An electron sits in a thin layer of silicon between two walls of silicon mixed with germanium. It has two lowest states of almost equal energy, and a good quantum bit needs a clear gap between them. Each plane of atoms contributes a small arrow, longer where more of the electron is found and where the plane raises its energy more. From one plane to the next, the arrow's direction turns by a fixed angle. Add all the arrows: twice the length of the total is the gap. Let's cross the electron's cloud from left to right, adding as we go.

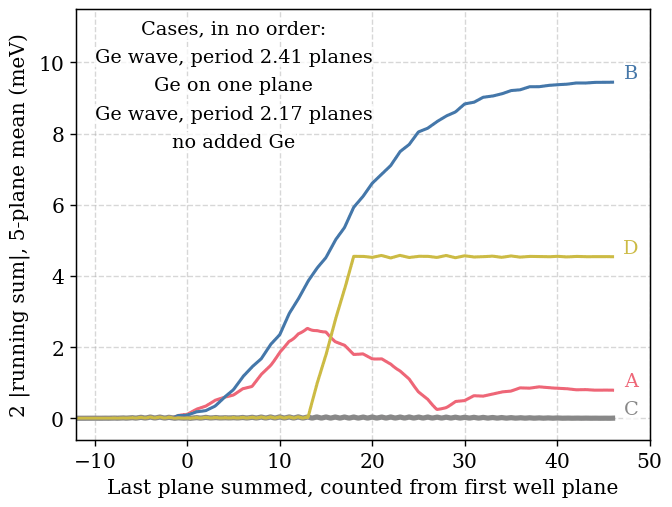

Along C, the arrows keep cancelling: smooth walls alone leave almost no gap. D stays just as flat until one plane contributes an arrow with no partner to cancel it. The climb is spread over five planes only by the averaging, so the germanium sits two planes before the ramp ends.

B never turns back. Its germanium comes and goes in step with the turning arrows, so every stretch of the cloud pushes the total the same way. Where B is steepest, the electron is densest.

A starts out like B, but its rhythm is slightly wrong. With periods of 2.17 and 2.41 planes, it slips by $1/2.17-1/2.41\approx0.046$ of a turn per plane: half a turn in 11 planes, a full turn in 22. In an evenly spread cloud, the total would peak at the first count and vanish at the second. Find A's peak and its dip: both come later, because the cloud is thin near the left wall and the early arrows count for little.

Now compare the right-hand ends of A and D. A's wave averages 1.5% germanium over 55 planes, about ten times the amount in D's single plane at 8%. Yet which has the larger gap?

These sums come from a simplified chain of atomic planes, with the cloud's shape held fixed. Letting it adjust lowers D to about 4.1 meV, and fuller models of silicon shrink all the gaps.

Cost: a run of the calculation behind this took 0.05 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
